Margin notes on the Polder–Van Hove heat flux and its 1/d² limit

CONVENTIONS AND STATEMENT

1. The plates. Plate 1 fills z < 0 at temperature T₁, plate 2 fills z > d at T₂, and the gap is vacuum. Both are at rest, homogeneous, isotropic and non-magnetic, with local permittivities εₙ(ω), n = 1, 2, and Im εₙ > 0 for ω > 0. Units are SI. Fields vary as exp(ikx − iωt), with x along the in-plane wave vector. Polarization s has E along y, and p has H along y. A channel is one in-plane wave vector with one polarization; by symmetry the plates do not mix channels.

2. The signs. The normal wave number in plate n is wₙ = √(εₙω²/c² − k²), with Im wₙ > 0. In the gap, w₀ = √(ω²/c² − k²) is positive for propagating waves (k < ω/c), and w₀ = iκ with κ > 0 for evanescent waves. The Fresnel coefficients, defined for E_y and H_y respectively, are

rₙ = (w₀ − wₙ)/(w₀ + wₙ) for s,  rₙ = (εₙw₀ − wₙ)/(εₙw₀ + wₙ) for p.

3. The claim. With Θₙ = ħω/[exp(ħω/k_BTₙ) − 1], the net flux from 1 to 2 is

q = ∫₀^∞ (dω/2π) (Θ₁ − Θ₂) Σ ∫ d²k/(2π)² 𝒯,  (1)

where Σ runs over s and p. For evanescent and propagating waves respectively,

𝒯 = 4 Im r₁ Im r₂ e^(−2κd)/|1 − r₁r₂e^(−2κd)|²,  (2)

𝒯 = (1 − |r₁|²)(1 − |r₂|²)/|1 − r₁r₂e^(2iw₀d)|²,  (3)

and 0 ≤ 𝒯 ≤ 1. As d → 0,

q → (1/(4π²d²)) ∫₀^∞ dω (Θ₁ − Θ₂) F,  F = Im r₁ Im r₂ Im Li₂(R)/Im R,  (4)

now with rₙ = (εₙ − 1)/(εₙ + 1) and R = r₁r₂. The dilogarithm Li₂(R) is the sum of R^ν/ν² over ν ≥ 1, continued to the plane cut along real R ≥ 1.

4. What "electrostatic" means. Hold ω and ξ = 2kd fixed as d → 0. Then w₀ and wₙ approach ik, and the p coefficient becomes (εₙ − 1)/(εₙ + 1). The s coefficient falls as (εₙ − 1)ω²/(4c²k²), so its 𝒯 falls at least as k⁻⁴ and its k integral stays bounded. The propagating channels number ω²/(2πc²) per unit area, whatever d is. Neither kind contributes to order 1/d². For evanescent p waves, d²k/(2π)² = ξ dξ/(8πd²) turns (2) into

∫ d²k/(2π)² 𝒯 → Im r₁ Im r₂ J/(2πd²),  J = ∫₀^∞ dξ ξe^(−ξ)/|1 − Re^(−ξ)|².  (5)

Since Im rₙ = 2 Im εₙ/|εₙ + 1|² > 0, the phase of R lies strictly between 0 and 2π. Thus R avoids the cut and J is finite. Each route has to establish (1)–(3), the bound on 𝒯, and J = Im Li₂(R)/Im R.

ROUTE A: RANDOM CURRENTS AND THE POYNTING FLUX

A1. Both polarizations at once. Put V = E_y, I = −H_x for s, and V = E_x, I = H_y for p. Define the admittance Y = w/(μ₀ω) for s and Y = ε₀εω/w for p, with ε = 1 in the gap. Eliminating the normal field components from Maxwell's equations with a source current j gives

dV/dz = iwI/Y + kj_⊥/(wY),  dI/dz = iwYV − j_∥.  (6)

For s, j_∥ = j_y and j_⊥ = 0. For p, j_∥ = j_x and j_⊥ = j_z.

A2. The factors of 2. Write each real field as ∫₀^∞ (dω/2π) ∫ d²k/(2π)² of its complex wave, plus the complex conjugate. Let ⟨…⟩ be the symmetrized average with (2π)³ and the delta functions of frequency and wave vector removed. The Poynting flux along z is then the same integral of 2 Re⟨VI*⟩. The fluctuation–dissipation theorem gives, for each Cartesian component in plate n,

⟨j(z) j*(z′)⟩ = 2ε₀ω Im εₙ (Θₙ + ħω/2) δ(z − z′).

Different components and different plates are uncorrelated, so their fluxes add. We omit ħω/2, whose cancellation is shown in A4.

A3. How the volume integral becomes a surface property. In plate 1, (6) shows that U = I + Y₁V obeys dU/dz = iw₁U + kj_⊥/w₁ − j_∥. The solution that stays bounded deep in the plate has

U(0) = ∫ dz e^(−iw₁z) (kj_⊥/w₁ − j_∥),

integrated over z < 0. Squaring and averaging,

⟨|U(0)|²⟩ = 2Θ₁χ ε₀ω Im ε₁/(2 Im w₁),

with χ = 1 for s and χ = 1 + k²/|w₁|² for p. The imaginary part of w₁² = ε₁ω²/c² − k² gives ε₀ω Im ε₁/(2 Im w₁) = Re w₁/(μ₀ω). For p we have Y₁ = (w₁ + k²/w₁)/(μ₀ω), whose real part contains the same χ. In both polarizations, therefore,

⟨|U(0)|²⟩ = 2Θ₁ Re Y₁.  (7)

A4. Crossing the gap. In plate 2 this field decays towards large z, so I(d) = Y₂V(d). Integrating (6) back across the gap gives U(0) = D V(d), where

D = (Y₁ + Y₂) cos w₀d − i(Y₀ + Y₁Y₂/Y₀) sin w₀d
= (Y₀ + Y₁)(Y₀ + Y₂) e^(−iw₀d) (1 − r₁r₂e^(2iw₀d))/(2Y₀).

The second line uses rₙ = ±(Y₀ − Yₙ)/(Y₀ + Yₙ), with plus for s and minus for p. By (7), the flux entering plate 2 is 2 Re Y₂ ⟨|V(d)|²⟩ = Θ₁𝒯, with

𝒯 = 4 Re Y₁ Re Y₂/|D|² = A₁A₂ |e^(iw₀d)|²/|1 − r₁r₂e^(2iw₀d)|²,

Aₙ = 4|Y₀| Re Yₙ/|Y₀ + Yₙ|².

For propagating waves Y₀ is real and Aₙ = 1 − |rₙ|², which gives (3). For evanescent waves Y₀ = i|Y₀| for s and −i|Y₀| for p. In both cases Aₙ = 2 Im rₙ, which gives (2). Because 𝒯 is symmetric in the plates, plate 2 sends back Θ₂𝒯, and the two ħω/2 terms cancel. The difference is (1).

A5. The bound as an identity. Re Yₙ > 0 makes 𝒯 non-negative. The denominator of (2) exceeds its numerator by |1 − r₁r₂*e^(−2κd)|², and that of (3) exceeds its numerator by |r₁e^(2iw₀d) − r₂*|². Hence 𝒯 ≤ 1. Between identical plates an evanescent wave reaches 𝒯 = 1 when |r| = e^(κd).

A6. Where the dilogarithm enters. The imaginary part of Re^(−ξ)/(1 − Re^(−ξ)) is Im R times e^(−ξ)/|1 − Re^(−ξ)|². So J Im R is the imaginary part of

∫₀^∞ dξ ξRe^(−ξ)/(1 − Re^(−ξ)) = −∫₀^∞ dξ ln(1 − Re^(−ξ)) = −∫₀^R dy ln(1 − y)/y = Li₂(R).

The steps are an integration by parts and the substitution y = Re^(−ξ). Inserting J in (5) and (1) gives (4). For negative real R the quotient is read as its limit, −ln(1 − R)/R.

ROUTE B: UNITARY SCATTERING OF THERMAL QUANTA

B1. Absorption without friction. Couple the polarization of each plate to semi-infinite lossless strings. A string with no incoming wave carries energy away and acts as friction; choose the couplings to reproduce εₙ. Take finitely many strings, with the half-space as their limit. For one channel and frequency, collect the incoming and outgoing string amplitudes in vectors u and v, normalized so that ‖u‖² and ‖v‖² are powers. Let a be the gap wave arriving at the surface and b the one leaving it. Linearity gives

b = ra + t·u,  v = fa + Mu,

with vectors t and f and a matrix M. For u = 0 the plate is the absorbing medium, so r is its Fresnel coefficient.

B2. Evanescent waves carry power in pairs. Let ζ run towards the plate and vanish at its surface. The field E_y or H_y is ψ = ae^(iw₀ζ) + be^(−iw₀ζ), and the flux into the plate is a positive multiple of Im(ψ* dψ/dζ). With that multiple and |w₀| absorbed into the amplitudes, the power is

P = |a|² − |b|² (propagating),  P = 2 Im(a*b) (evanescent).

Energy conservation reads P = ‖v‖² − ‖u‖². Setting u = 0 gives ‖f‖² = 1 − |r|² in the first case and ‖f‖² = 2 Im r in the second.

B3. Why emission equals absorption. For propagating waves the map from (a, u) to (b, v) is square and preserves the norm, so it is unitary. Its first row has unit norm, whence ‖t‖² = 1 − |r|².

For evanescent waves put α = (a − ib)/√2 and β = (a + ib)/√2. Then P = |α|² − |β|², and the map from (α, u) to (β, v) is unitary. The equation for b becomes

(i + r)β = (i − r)α − √2 t·u.

Unit norm of this row requires |i + r|² = |i − r|² + 2‖t‖², that is, ‖t‖² = 2 Im r. In both cases ‖t‖ = ‖f‖.

B4. Joining the plates. Put η = e^(iw₀d), so that a₂ = ηb₁ and a₁ = ηb₂. With u₂ = 0, elimination gives

v₂ = f₂ η (t₁·u₁)/(1 − r₁r₂η²).

The matrix taking u₁ to v₂ thus has rank one. The squared moduli of its entries sum to

𝒯 = ‖f₂‖² ‖t₁‖² |η|²/|1 − r₁r₂η²|²,

which is (2) or (3) by B2 and B3. The reverse matrix has the same sum. The joined system is lossless, so both matrices are blocks of a unitary matrix and cannot increase a norm. For a matrix of rank one, 𝒯 is the square of the largest factor by which it multiplies a norm. Hence 𝒯 ≤ 1.

B5. Counting quanta. The equations are linear and independent of time, so the annihilation operators of the string waves scatter with the same matrix as the amplitudes. Let the incoming waves be mutually uncorrelated and Bose-distributed at the temperature of their plate. In one dimension, the group velocity times the number of modes per unit length moving in one direction is dω/2π. Each string therefore brings in the power Θₙ dω/2π. Summing over strings, a channel transfers (Θ₁ − Θ₂)𝒯 dω/2π. There are d²k/(2π)² channels of each polarization per unit area, and (1) follows.

B6. The dilogarithm as a sum over round trips. For |R| < 1, expand 1/(1 − Re^(−ξ)) and its conjugate in (5) as geometric series. The term with ℓ round trips in one factor and m in the other integrates to R^ℓ (R*)^m/ν², where ν = ℓ + m + 1. At fixed ν the numerators sum to Im(R^ν)/Im R. Summing over ν gives J = Im Li₂(R)/Im R. Both sides are real-analytic in the real and imaginary parts of R on the connected cut plane, so the equality extends to |R| ≥ 1. This gives (4).

WHAT EACH ROUTE ASSUMES

Both routes assume linear response, a stationary state, flat parallel surfaces, a uniform temperature in each plate, and no transfer across the gap except by the electromagnetic field.

Route A assumes the fluctuation–dissipation theorem in each plate at its own temperature, although T₁ ≠ T₂. It uses locality twice, in the interior equations (6) and in the delta-correlated currents. It needs no model of the absorption mechanism.

Route B assumes that absorption can be represented by harmonic strings with independent thermal inputs. It uses neither the fluctuation–dissipation theorem nor the interior fields: unitarity fixes the emission. Since εₙ enters through rₙ alone, (1)–(3) hold for any opaque plates of this kind that do not mix channels, each with its own reflection coefficient.

The limit (4) needs more in either route. The rₙ must become independent of k at k of order 1/d. For local plates, note 4 shows that they do so as d → 0 at fixed ω and εₙ, and (4) is the leading term in that limit. The limit is also assumed to commute with the frequency integral.

TWO CONSEQUENCES

5. The ceiling per channel. For T₁ > T₂, the bound 𝒯 ≤ 1 limits the power in one channel to

∫₀^∞ (dω/2π)(Θ₁ − Θ₂) = π²k_B²(T₁² − T₂²)/(6h).

As both temperatures approach T, the conductance of a channel is therefore at most

g₀ = π²k_B²T/(3h).

The propagating channels together carry at most σ(T₁⁴ − T₂⁴), with σ the Stefan–Boltzmann constant. The growth as 1/d² comes from the number of channels: in (5), 𝒯 depends on k through kd, so the contributing area of the k plane scales as 1/d².

6. Heavily doped silicon plates. Model both plates by

ε = ε_b − ω_p²/[ω(ω + iγ)],  ω_p² = Ne²/(ε₀m*).

For ε_b take the compiled static dielectric constant of silicon, 11.7 (Ioffe Institute), assumed independent of frequency and doping. Assume a carrier density N = 10¹⁹ cm⁻³, an effective mass m* of 0.3 electron masses and a damping rate γ = 5 × 10¹³ s⁻¹. The results are those of this model. The electrostatic coefficient is

r = (ε_b − 1)/(ε_b + 1) + [2/(ε_b + 1)] ω_s²/(ω_s² − ω² − iγω),

with a surface resonance at ω_s = ω_p/√(ε_b + 1), or ħω_s = 60.2 meV. The evanescent k integral at ω_s, computed from (2) with the full Fresnel coefficients of both polarizations and divided by its limit (5), is 1.0007 at d = 10 nm, 1.041 at 100 nm and 2.35 at 1000 nm.

A single hump at 2κd of order one carries most of the integral, as the plot of 2κd Σ𝒯 against 2κd at ω_s shows; the area under each curve is 8πd² times its k integral. The curve for 10 nm lies on the electrostatic limit, and the one for 100 nm departs from it only slightly, chiefly at small κd. At 1000 nm the hump stands well above the limit, and the s waves supply only part of the excess.

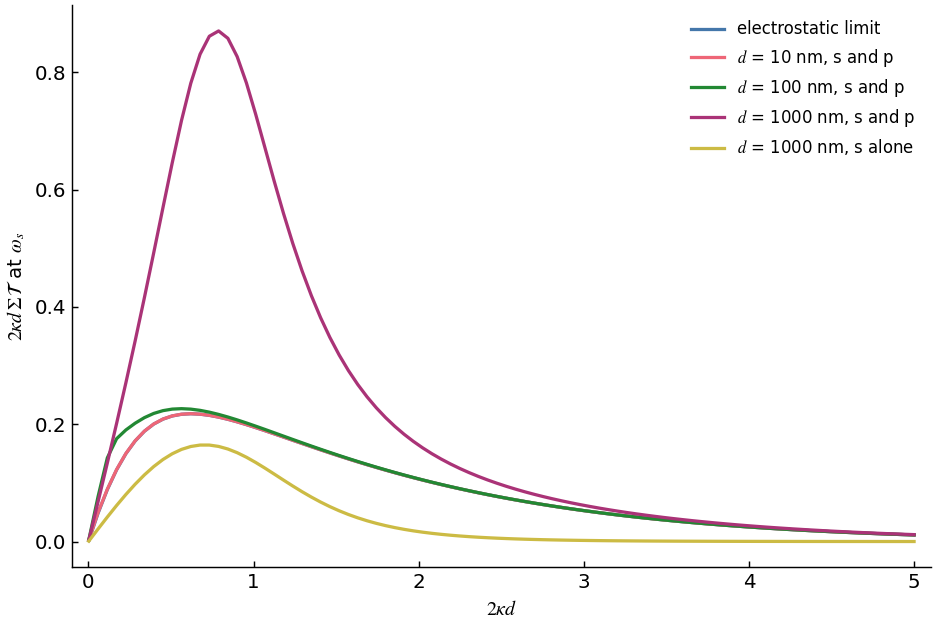

For a small temperature difference, (4) gives q = G(T₁ − T₂), with

G = (1/(4π²d²)) ∫₀^∞ dω (∂Θ/∂T) F.

At T = 300 K this yields Gd² = 1.34 × 10⁻¹² W/K, while g₀ = 2.84 × 10⁻¹⁰ W/K. The plates thus conduct as much as 0.0047 fully transmitting channels per area d². At d = 10 nm, G = 1.34 × 10⁴ W/(m² K), which is 2190 times the ceiling 4σT³ for propagating waves.